HOW SIDEWALL THINNING RESPONDS WHEN ONE CONDITION CHANGES

A gold mesh sinks into silicon and leaves a pillar standing in each opening. Holes injected by the gold enter the pillar at its foot, diffuse upward and are consumed at the wet sidewall, where they dissolve silicon. How much radius does the pillar lose, and what happens to that loss when one condition is altered? At each pause, write down a sign and a factor before reading on.

1. THE MODEL

Let z be the height above the sinking mesh and p(z) the density of injected holes. The premises are:

• The pillar has radius R and extends upward without end. This describes sections many decay lengths below the top.
• There is no electric field and no recombination inside the pillar, so holes move by diffusion with coefficient Dp.
• The sidewall consumes s·p holes per area and time. The velocity s is the same at every height.
• Every hole consumed there removes a silicon volume Ω.
• The mesh sinks at constant speed v, and the hole density at the foot stays at p₀.
• The total radial loss δ is much smaller than R, so R is held constant in the hole balance.

The radius is R = 500 nm. The other values are assumed parameters of a model pillar: Dp = 10 cm²/s, s = 1000 cm/s, v = 10 nm/s, p₀ = 4 × 10¹¹ cm⁻³ and Ω = 0.005 nm³. The computed losses therefore belong to this model.

2. HOW FAR DO THE HOLES CLIMB?

Pause: if the sidewall consumes holes faster, does the populated part of the pillar become longer or shorter?

Shorter. Take a slice of height dz. Diffusion supplies it with Dp·πR²·p″·dz holes per time, and its sidewall consumes 2πR·s·p·dz. In the steady state these are equal:

p″ = (2s/(Dp·R))·p

The solution that vanishes far above the mesh is

p = p₀·exp(−z/λ), with λ = √(Dp·R/(2s)).

For the model pillar, λ = 5 µm.

Two conditions stand behind this formula.

First, the density must be nearly uniform across the pillar. Within a slice the axial supply per volume is then nearly uniform, so the outward radial flux grows in proportion to the distance r from the axis and reaches s·p at the wall. It equals s·p·r/R. Dividing by Dp and integrating from the axis to the wall gives a density drop of s·R·p/(2Dp). The condition is therefore

s·R/(2Dp) = (R/(2λ))² ≪ 1.

Here this ratio is 0.00250. The full cylinder problem provides a check. Its solutions J₀(κr)·exp(−κz), with Bessel functions J₀ and J₁, meet the wall condition when κR·J₁(κR) = (sR/Dp)·J₀(κR). The smallest positive root gives a decay length 1/κ = 5.003 µm, next to λ = 5.000 µm.

Second, the mesh must sink slowly. In a frame moving with the mesh, a steady hole profile obeys

Dp·p″ = v·p′ + (2s/R)·p.

Its decay length is λ·[u + √(1 + u²)], with u = vλ/(2Dp). This reduces to λ when v ≪ Dp/λ. For the model pillar, vλ/Dp = 5.00 × 10⁻¹¹.

3. HOW MUCH RADIUS IS LOST?

Follow one fixed section of the pillar. At time t after the mesh has passed it, the section stands at height z = vt above the mesh. Its radius shrinks at the rate Ω·s·p(vt).

Pause: does the loss grow without limit as the etch continues?

It does not, because the mesh carries the hole supply away from the section. Adding the loss over all later times gives

δ = Ω·s·p₀·∫₀^∞ exp(−vt/λ) dt = Ω·s·p₀·λ/v.

Inserting λ shows every dependence at once:

δ = (Ω·p₀/v)·√(Dp·R·s/2).

The model pillar loses δ = 10 nm of radius, which is 2 % of R.

If etching stops when a section is at height z, that section has had the time z/v. Its loss is

δ(z) = δ·[1 − exp(−z/λ)].

The pillar is therefore widest at its foot and approaches its final, thinner radius over a few λ.

4. FIRST CHANGE: THE SIDEWALL REACTS FOUR TIMES FASTER

Raise s to 4s and keep p₀, v, R and Dp.

Pause: is the final loss four times larger, twice as large, unchanged or smaller?

Reasoning. Two effects compete. At the foot, the wall dissolves four times faster. But the holes are used up sooner, so λ halves and each section spends half as long in the populated zone. Four times one half is two: the loss doubles.

Calculation. The decay length becomes 2.50 µm and the loss becomes 20 nm, against 10 nm before.

Pause: is the factor also two close to the foot?

There, a section has experienced mainly the faster initial attack. With λ denoting the original decay length, the ratio of new to old loss at height z is

2·[1 − exp(−2z/λ)]/[1 − exp(−z/λ)] = 2·[1 + exp(−z/λ)].

It starts at four at the foot and falls to two far above it.

5. SECOND CHANGE: A PILLAR OF HALF THE RADIUS

Reduce R to 250 nm and keep p₀, v, s and Dp.

Pause: predict the sign twice, once for the loss in nanometres and once for the loss as a fraction of the radius.

Reasoning. A thinner pillar has more sidewall per volume, so it drains its holes over a shorter height. Since λ varies as √R, it falls by the factor √2. The attack at the foot is unchanged, so the absolute loss also falls by √2. The radius itself has fallen by two, however, so the fractional loss rises by 2/√2 = √2.

Calculation. The loss becomes 7.07 nm, or 2.83 % of the new radius. The original pillar lost 10 nm, or 2 %. The thinner pillar loses less silicon from its radius but is changed more in proportion.

6. THIRD CHANGE: THE MESH SINKS AT HALF THE SPEED

Reduce v to v/2 and keep p₀ and the other parameters.

Pause: does λ change? Does δ?

Reasoning. In the slow-sinking limit, λ contains no v, so the holes reach the same height. Each section now takes twice as long to leave the populated zone, and its loss doubles.

Calculation. The time λ/v rises from 500 s to 1000 s. The loss rises from 10 nm to 20 nm.

Now suppose instead that a change of oxidant doubles both p₀ and v.

Pause: which effect wins?

Neither. The wall dissolves twice as fast for half the time. Since δ depends on the ratio p₀/v, the loss stays at 10 nm. To predict the effect of a faster etch, one must know what happened to p₀ as well as to v.

7. FOURTH CHANGE: A FASTER SIDEWALL AT FIXED HOLE SUPPLY

Return to the original pillar and again raise s to 4s. This time, hold fixed the flux J of holes entering through the foot, and let p₀ adjust.

Pause: will the loss double again?

Reasoning. Count holes. In the steady state, every hole that enters is consumed at the sidewall and removes Ω. The volume removed per time is Ω·πR²·J. Meanwhile the mesh exposes new pillar length at speed v, and each unit of length eventually loses the volume 2πR·δ. Equating the two rates gives

2πR·δ·v = Ω·πR²·J, hence δ = Ω·R·J/(2v).

There is no s in this expression. A faster wall cannot remove more silicon when the number of holes is fixed.

Calculation. At the foot, J = Dp·p₀/λ = 8.00 × 10¹⁵ cm⁻² s⁻¹. When s becomes 4s, λ halves. Keeping J fixed therefore requires p₀ to fall to 2.00 × 10¹¹ cm⁻³. Put into Ω·s·p₀·λ/v, the new values give 10 nm, the original loss. What changes is the height over which the loss builds up: 2.50 µm instead of 5 µm.

This also explains the doubling in section 4. Holding p₀ fixed while λ halved doubled the flux J = Dp·p₀/λ. Twice as many holes entered, and twice as much silicon was removed.

The original pillar is compared with two pillars whose sidewall reacts four times faster, one at fixed p₀ and one at fixed J. The loss δ(z) is plotted against the height z above the mesh, with R = 500 nm, Dp = 10 cm²/s, v = 10 nm/s and Ω = 0.005 nm³ in all three cases. At fixed p₀ the loss levels off at twice the original value, whereas at fixed J it rises sooner than in the original pillar but approaches the same final value.

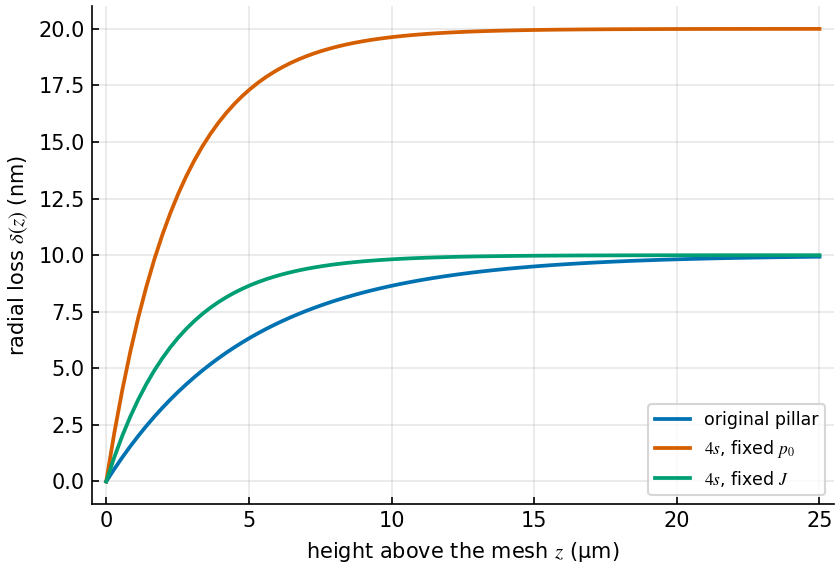

In all these cases the loss stays below one twentieth of the radius, in keeping with the small-loss premise.

8. TRY TWO MORE

Problem A. Raise s to 4s and v to 2v at fixed p₀. What happens to the final loss and to the height over which it builds up?

Answer. The faster wall doubles the loss and the faster mesh halves it. The final loss remains 10 nm. The decay length does not depend on v in this limit, so it halves to 2.50 µm. The final radius is the same, but the widened foot is shorter.

Problem B. Halve the radius at fixed J, with v, s and Dp unchanged. What happens to the absolute and fractional losses?

Answer. From δ = Ω·R·J/(2v), the absolute loss halves to 5 nm. The fractional loss δ/R = Ω·J/(2v) stays at 2 %. At fixed p₀ it rose by √2, because the shorter decay length then drew a larger flux into the thinner pillar.

9. THE RULES TO KEEP

At fixed foot density p₀:
• s × 4 gives δ × 2 and λ × 1/2.
• R × 1/2 gives δ × 1/√2, δ/R × √2 and λ × 1/√2.
• v × 1/2 gives δ × 2 and leaves λ unchanged.

At fixed foot flux J:
• s × 4 leaves δ unchanged and gives λ × 1/2.
• R × 1/2 gives δ × 1/2 and leaves δ/R unchanged.

Before choosing a rule, decide whether the change keeps the hole density or the hole flux at the foot.